Freeze-in of oxygen vacancies in a cooled SrTiO₃ film

Problem

A SrTiO₃ film of thickness L = 200 nm is equilibrated with oxygen gas at T₀ = 900 K. It is then cooled to T₁ = 300 K at fixed oxygen pressure and constant rate r = 1 K/s, so that T = T₀ − rt. The cubic perovskite cell has three oxygen sites and a lattice constant a = 3.905 Å (room temperature; compiled value, Zhang 2017). Hold the site density N = 3/a³ constant. Let y be the vacant fraction of sites and n = Ny the vacancy density.

Model:
• Relaxation is exchange-limited: y is uniform across the film, and the substrate passes no oxygen.
• The net vacancy flux out through the free surface is k(n − n_eq), where n_eq = Ny_eq is the equilibrium density.
• The exchange coefficient is k = k₀ exp(−E/k_BT), with assumed k₀ = 100 m/s and E = 1.5 eV; k_B is Boltzmann's constant.
• At the given pressure y_eq = y_s exp(−H/k_BT), with assumed y_s = 1 and H = 1.0 eV.

The results rest on these assumed parameters and are the model's, not the material's.

(a) Express the final vacancy fraction as an integral over the cooling history.
(b) Derive the condition for the freeze-in temperature T_f to leading order in k_BT_f/E, and evaluate T_f.
(c) Find the frozen vacancy density.
(d) Find the cooling rate that lowers this density tenfold.

Solution

(a) Cooling history

The vacancy balance per unit area is L dn/dt = −k(n − n_eq). Hence

dy/dt = −λ(y − y_eq),  λ(T) = (k₀/L) exp(−E/k_BT).  (1)

The relaxation rate λ has the unit (m/s)/m = 1/s. Define the pure number

u(T) = (1/r) ∫₀^T λ(T′) dT′,  (2)

the number of relaxation times left if the ramp ran on from T to zero. Since dT/dt = −r, du/dt = −λ, and (1) becomes dy/du = y − y_eq, or

d(y e^(−u))/du = −y_eq e^(−u).

Integrate from u₁ = u(T₁) to u₀ = u(T₀), with y = y_eq(T₀) at the start. The final fraction is

y₁ = y_eq(T₀) e^(u₁−u₀) + ∫ from u₁ to u₀ of y_eq e^(u₁−u) du.  (3)

For u₀ ≫ 1 and u₁ ≪ 1, (3) is an average of y_eq with weight e^(−u) du. The weight per unit of ln u is u e^(−u), which peaks at u = 1. Define freeze-in by u = 1.

(b) Freeze-in temperature

Put x = E/k_BT. In (2) substitute E/k_BT′ = x + s, so that dT′ = −(E/k_B) ds/(x + s)². Then

u = A x⁻² e^(−x) g(x),  A = k₀E/(k_B L r),  (4)

g(x) = ∫₀^∞ e^(−s) (1 + s/x)⁻² ds.

For s > 0, 1 − 2s/x < (1 + s/x)⁻² < 1, so 1 − 2/x < g < 1. To leading order in 1/x = k_BT/E, g = 1, and u = 1 reads

(k₀/L) exp(−E/k_BT_f) · k_BT_f²/(E r) = 1.  (5)

Since d ln λ/dT = E/k_BT², the rate changes on the temperature scale ΔT = k_BT_f²/E. By (5), the relaxation time 1/λ at T_f equals the time ΔT/r needed to cool through this interval.

With x_f = E/k_BT_f, (5) is x_f² exp(x_f) = A. Take the square root and halve it: (x_f/2) exp(x_f/2) = √A/2. In terms of the Lambert function W, defined for positive z by W(z) exp W(z) = z,

x_f = 2W(√A/2),  T_f = E/(k_B x_f).  (6)

Numbers:

E/k_B = 1.741 × 10⁴ K
A = (100 m/s × 1.741 × 10⁴ K)/(2.00 × 10⁻⁷ m × 1 K/s) = 8.70 × 10¹²
x_f = 23.48
T_f = 1.741 × 10⁴ K/23.48 = 741 K

At T_f, 1/λ = 31.6 s and ΔT = 31.6 K, so λΔT/r = 1, as (5) requires.

The premises hold: x_f ≫ 1, and (4) gives u₀ = 84 and u₁ = 1.6 × 10⁻¹⁶. Keeping g, which is 0.924 at x_f, and solving u = 1 numerically gives 744 K, higher than T_f by 2.3 K.

(c) Frozen density

Let p = H/E, here 0.667. Then y_eq(T) = y_eq(T_f) exp[−p(x − x_f)]. From (4) and (5),

u = (x_f/x)² g(x) exp[−(x − x_f)].

At fixed u and large x_f the factor (x_f/x)² g tends to 1, so to leading order y_eq = y_eq(T_f) u^p. Insert this in (3), with u₁ → 0 and u₀ → ∞:

y₁ = y_eq(T_f) ∫₀^∞ u^p e^(−u) du = Γ(1 + p) y_eq(T_f),  (7)

where Γ is Euler's gamma function. Numbers:

y_eq(T_f) = y_s exp(−p x_f) = 1.59 × 10⁻⁷
Γ(1 + p) = 0.903
y₁ = 1.43 × 10⁻⁷
N = 3/(3.905 × 10⁻⁸ cm)³ = 5.04 × 10²² cm⁻³
n₁ = Ny₁ = 7.23 × 10¹⁵ cm⁻³

Numerical integration of (3) with the full u of (4) gives 7.52 × 10¹⁵ cm⁻³, which is 4.0 % above the leading-order value. The film started at Ny_eq(T₀) = 1.27 × 10¹⁷ cm⁻³ and retains the fraction 0.057 of its vacancies according to (7).

(d) Slower cooling

By (7), n₁ is proportional to exp(−p x_f). A tenfold reduction needs

x_f′ = x_f + (ln 10)/p = 26.94,  T_f′ = E/(k_B x_f′) = 646 K.

At fixed L, (5) keeps r x_f² exp(x_f) constant, so

r′ = r (x_f/x_f′)² · 10^(−1/p) = 0.0240 K/s.

Both u₀ and u₁ grow by the factor r/r′ = 41.6, so u₀ ≫ 1 and u₁ ≪ 1 still hold. The ramp from T₀ to T₁ lengthens from 600 s to 2.50 × 10⁴ s.

The vacancy density leaves the equilibrium curve near the freeze-in temperature and levels off, ten times lower for r′ = 0.0240 K/s than for r = 1 K/s in the same film of thickness 200 nm. The plot shows (3) to leading order with the ramp stopped at a temperature T, that is n = Ny_eq(T_f) e^u Γ(1 + p, u), where u = exp(x_f − x) and Γ(1 + p, u) is the upper incomplete gamma function. Cooling runs from right to left, and for the slower ramp T_f′ and x_f′ replace T_f and x_f.

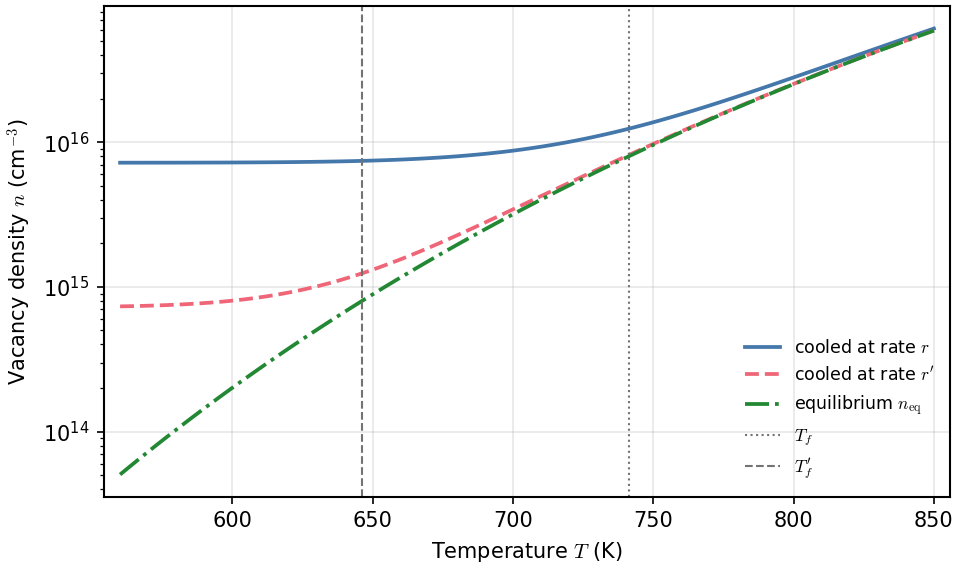

